## Isentropic loading of an ideal Fermi gas from a harmonic trap into a deep lattice

### Premises and conventions

A gas of $N$ fermions of mass $m$ occupies $q$ internal components with equal populations $N/q$. The following premises hold throughout.

1. Interactions are neglected. Each single-particle state of each component is then occupied independently, with mean occupation $f=1/(e^{(E-\mu)/kT}+1)$.
2. Sums over levels are replaced by integrals over a density of states per component,
$$g(E)=C\,E^{a-1},\qquad E\ge 0,\quad a>0. \tag{1}$$
3. The initial and final states are equilibrium states with the same $N$, the same component populations and the same entropy $S$.
4. The gas is degenerate: $\tau\equiv T/T_F\ll 1$, where $kT_F=E_F$ is the chemical potential at $T=0$ for the actual $N/q$.

Energies are measured from the lowest level of the trap or, in the lattice, from the energy of the central site. Primes denote quantities in the lattice.

At $T=0$ all states up to $E_F$ are filled, so
$$\frac Nq=\int_0^{E_F}g\,dE=\frac{C E_F^{a}}{a},\qquad q\,g(E_F)=\frac{aN}{E_F}. \tag{2}$$

### The exponent and Fermi energy in each potential

**Harmonic trap.** Let the trap frequencies be $\omega_1,\omega_2,\omega_3$, with geometric mean $\bar\omega$. The states with energy up to $E$ have non-negative integers $n_i$ with $\sum_i\hbar\omega_i n_i\le E$. In the continuum premise their number is the volume of a tetrahedron with edges $E/\hbar\omega_i$ along the axes:
$$G(E)=\frac{E^3}{6(\hbar\bar\omega)^3},\qquad g(E)=\frac{dG}{dE}=\frac{E^2}{2(\hbar\bar\omega)^3}.$$
Hence $a=3$, and $G(E_F)=N/q$ gives
$$E_F=\hbar\bar\omega\left(\frac{6N}{q}\right)^{1/3}. \tag{3}$$

**Deep lattice plus trap.** Take a cubic lattice of spacing $d$ with one lowest-band orbital per site and component. Higher bands are left out, and tunnelling is dropped from the energies. An atom localised at $\mathbf r$ then has energy $\tfrac12 m\sum_i\omega_i'^2r_i^2$. There is no separate kinetic degree of freedom to count: the states up to $E$ are the sites inside an ellipsoid with semi-axes $\sqrt{2E/m}/\omega_i'$. Dividing its volume by $d^3$ gives
$$G'(E)=\frac{4\pi}{3d^3}\left(\frac{2E}{m\bar\omega'^2}\right)^{3/2},\qquad g'(E)\propto E^{1/2}.$$
Hence $a'=3/2$, and $G'(E_F')=N/q$ gives
$$E_F'=\frac12 m\bar\omega'^2d^2\left(\frac{3N}{4\pi q}\right)^{2/3}. \tag{4}$$

Premise 3 still assigns a single $\mu'$ and $T'$ to all sites, so atoms must be able to redistribute during the loading even though tunnelling is absent from the final energies.

### Entropy of the degenerate gas

Independent occupation gives
$$S=-kq\int_0^\infty g(E)\,[f\ln f+(1-f)\ln(1-f)]\,dE.$$
With $x=(E-\mu)/kT$, one has $\ln f=-\ln(1+e^x)$ and $\ln(1-f)=x-\ln(1+e^x)$. The entropy per state, in units of $k$, is therefore
$$\sigma(x)=\ln(1+e^{-x})+\frac{x}{e^x+1}.$$
It is unchanged under $f\to1-f$, which is $x\to-x$, so it is even. It also decays exponentially for large $|x|$. For $\mu\gg kT$ the lower limit $-\mu/kT$ may be replaced by $-\infty$, and $g$ may be expanded about $\mu$; the errors from the distant region are exponentially small in $\mu/kT$. Odd terms vanish, leaving
$$\frac{S}{kq}=kT\,g(\mu)\,I_0+\frac{(kT)^3}{2}\,g''(\mu)\,I_2+O(T^5),\qquad I_n=\int_{-\infty}^{\infty}x^n\sigma(x)\,dx. \tag{5}$$

To find $I_0$ and $I_2$, integrate the logarithm by parts. For even $n$,
$$\int_0^\infty x^n\ln(1+e^{-x})\,dx=\frac1{n+1}\int_0^\infty\frac{x^{n+1}}{e^x+1}\,dx ,$$
so that
$$I_n=2\,\frac{n+2}{n+1}\int_0^\infty\frac{x^{n+1}}{e^x+1}\,dx.$$
Expanding $1/(e^x+1)=\sum_{l\ge1}(-1)^{l+1}e^{-lx}$ and integrating term by term gives
$$\int_0^\infty\frac{x\,dx}{e^x+1}=\sum_{l\ge1}\frac{(-1)^{l+1}}{l^2}=\frac{\pi^2}{12},\qquad \int_0^\infty\frac{x^3\,dx}{e^x+1}=6\sum_{l\ge1}\frac{(-1)^{l+1}}{l^4}=\frac{7\pi^4}{120}.$$
Therefore
$$I_0=\frac{\pi^2}{3},\qquad I_2=\frac{7\pi^4}{45}. \tag{6}$$

**Leading order.** Since $\mu=E_F$ at $T=0$, equations (2), (5) and (6) give
$$\boxed{\frac{S}{N}=\frac{a\pi^2}{3}\,k\,\frac{T}{T_F}+O(\tau^3)} \tag{7}$$
The component number $q$ has cancelled; it remains in $T_F$.

**Next order.** The shift of $\mu$ at fixed $N$ is now needed. Integrating $\int gf\,dE$ by parts gives $\int G\,(-df/dE)\,dE$, where $G=CE^a/a$. The function $-df/dx$ is even and has unit area. Its second moment is
$$\int_{-\infty}^{\infty}x^2\left(-\frac{df}{dx}\right)dx=4\int_0^\infty\frac{x\,dx}{e^x+1}=\frac{\pi^2}{3}.$$
Expanding $G$ about $\mu$ and using (2),
$$\frac{E_F^a}{a}=\frac{\mu^a}{a}+\frac{\pi^2}{6}(a-1)(kT)^2\mu^{a-2}+O(T^4).$$
Solving to second order gives
$$\frac{\mu}{E_F}=1-\frac{\pi^2}{6}(a-1)\tau^2+O(\tau^4). \tag{8}$$
The two terms needed in (5) follow from $qC=aN/E_F^a$:
$$q\,kT\,g(\mu)=aN\tau\left[1-\frac{\pi^2}{6}(a-1)^2\tau^2\right]+O(\tau^5),$$
$$q\,(kT)^3g''(\mu)=aN(a-1)(a-2)\tau^3+O(\tau^5).$$
Their cubic contributions combine through
$$-\frac{(a-1)^2}{6}+\frac{7(a-1)(a-2)}{30}=-\frac{(a-1)(9-2a)}{30},$$
and hence
$$\frac{S}{Nk}=\frac{a\pi^2}{3}\tau\left[1-b_a\tau^2+O(\tau^4)\right],\qquad b_a=\frac{\pi^2(a-1)(9-2a)}{30}. \tag{9}$$
The two cases needed are $b_3=\pi^2/5$ and $b_{3/2}=\pi^2/10$.

### The isentrope

At fixed $N$, equal $S$ means equal $S/N$. Equation (7) then requires $a\tau=a'\tau'$, so
$$\boxed{\frac{T'}{T_F'}=\frac{3}{3/2}\,\frac{T}{T_F}=2\,\frac{T}{T_F}} \tag{10}$$
to leading order. By (2), the conserved combination is $g(E_F)T$. For the same $N$ and $E_F$, the lattice has half as many states per unit energy at the Fermi energy, and the temperature must be twice as large to produce the same entropy.

Equation (9) supplies the first correction. Put $\tau'=2\tau(1+\delta)$ in
$$3\tau(1-b_3\tau^2)=\tfrac32\tau'(1-b_{3/2}\tau'^2).$$
At second order, $\delta=(4b_{3/2}-b_3)\tau^2$, which gives
$$\tau'=2\tau\left[1+\frac{\pi^2}{5}\tau^2+O(\tau^4)\right]. \tag{11}$$

The absolute temperature is a separate matter, because the Fermi temperature changes too. From (3), (4) and (10),
$$\boxed{\frac{T'}{T}=2\,\frac{T_F'}{T_F}=\frac{m\bar\omega'^2d^2}{\hbar\bar\omega}\,\frac{(3N/4\pi q)^{2/3}}{(6N/q)^{1/3}}} \tag{12}$$
to leading order. The gas cools in absolute terms if $T_F'<T_F/2$ and warms if $T_F'>T_F/2$. At fixed $N$ and fixed potentials, $T'/T\propto q^{-1/3}$. The doubling of $T/T_F$ is independent of $q$.

### Numerical illustration: a six-component model of $^{173}$Yb

Consider $N=$ 6 × 10⁴ atoms of mass 172.938 amu in $q=6$ equally populated components, treated as noninteracting. The initial trap has $\bar\omega/2\pi=$ 100 s⁻¹, and the gas starts at $T/T_F=$ 0.05. The lattice parameters are assumed: spacing $d=$ 380 nm, residual trap frequency $\bar\omega'/2\pi=$ 80 s⁻¹, and depth 40 $E_R$ along each axis, where $E_R=h^2/(8md^2)$.

Equations (3), (4), (7), (10) and (12) give:

| Quantity | Harmonic trap | Deep lattice plus trap |
|---|---:|---:|
| Exponent $a$ | 3 | 3/2 |
| $T_F$ (nK) | 188 | 67.8 |
| $T/T_F$ | 0.05 | 0.100 |
| $T$ (nK) | 9.39 | 6.78 |
| $S/(Nk)$ | 0.493 | 0.493 |

The degeneracy parameter $T/T_F$ doubles, while the absolute temperature falls by the factor $T'/T=$ 0.721. For these parameters $T_F'$ is less than half of $T_F$.

The temperature ratio $T'/T$ from (12) is plotted against the residual trap frequency for three component numbers, with $N=$ 6 × 10⁴, $\bar\omega/2\pi=$ 100 s⁻¹ and $d=$ 380 nm held fixed. Each curve rises as $\bar\omega'^2$ and passes from cooling, below the line $T'=T$, to warming above it. With more components the crossing lies at a higher residual trap frequency.

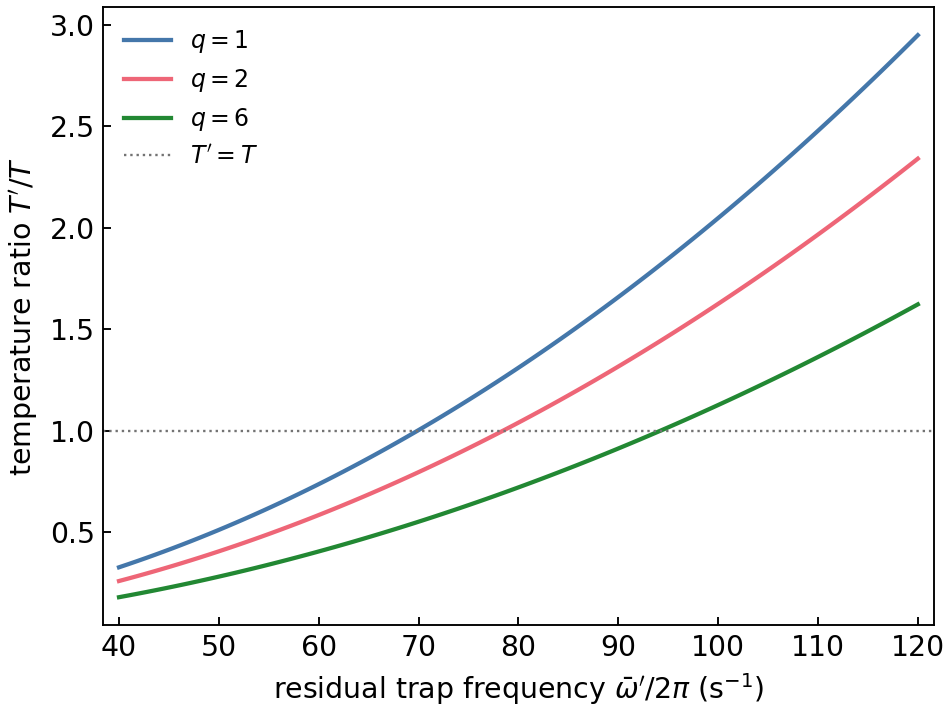

The single-band premise can be checked from the one-dimensional Hamiltonian $p^2/2m+(\text{depth})\sin^2(\pi x/d)$. In plane waves of wavenumber $(\kappa+2l)\pi/d$, with integer $l$, its matrix in units of $E_R$ has diagonal elements $(\kappa+2l)^2+s/2$ and neighbouring elements $-s/4$, where $s$ is the depth divided by $E_R$. Diagonalisation at $\kappa=0$ and $\kappa=1$, followed by addition over three axes, gives a lowest-band width of 0.123 nK and a gap to the next band of 1110 nK, both expressed as energy divided by $k$. The width is less than a tenth of $kT'$, and the gap exceeds $E_F'+10kT'$.

The low-temperature expansion can be checked as well. With the normalised Fermi–Dirac integrals
$$F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{e^{x-\eta}+1},\qquad \eta=\frac{\mu}{kT},$$
the density of states (1) gives, without expansion in $\tau$,
$$\tau^{-a}=\Gamma(a+1)F_{a-1}(\eta),\qquad \frac{S}{Nk}=(a+1)\frac{F_a(\eta)}{F_{a-1}(\eta)}-\eta. \tag{13}$$
The first relation is the number integral divided by (2). The second follows from the grand potential $\Omega=-qC\,\Gamma(a)(kT)^{a+1}F_a(\mu/kT)$ through $S=-(\partial\Omega/\partial T)_\mu$ and $dF_a/d\eta=F_{a-1}$.

Solving (13) at equal entropy gives $T'/T_F'=$ 0.1006, compared with 0.1005 from (11) and 0.1000 from (10). At this initial degeneracy, isentropic loading therefore doubles $T/T_F$ up to the small correction just computed, while the final temperature in kelvin is set by the new Fermi temperature.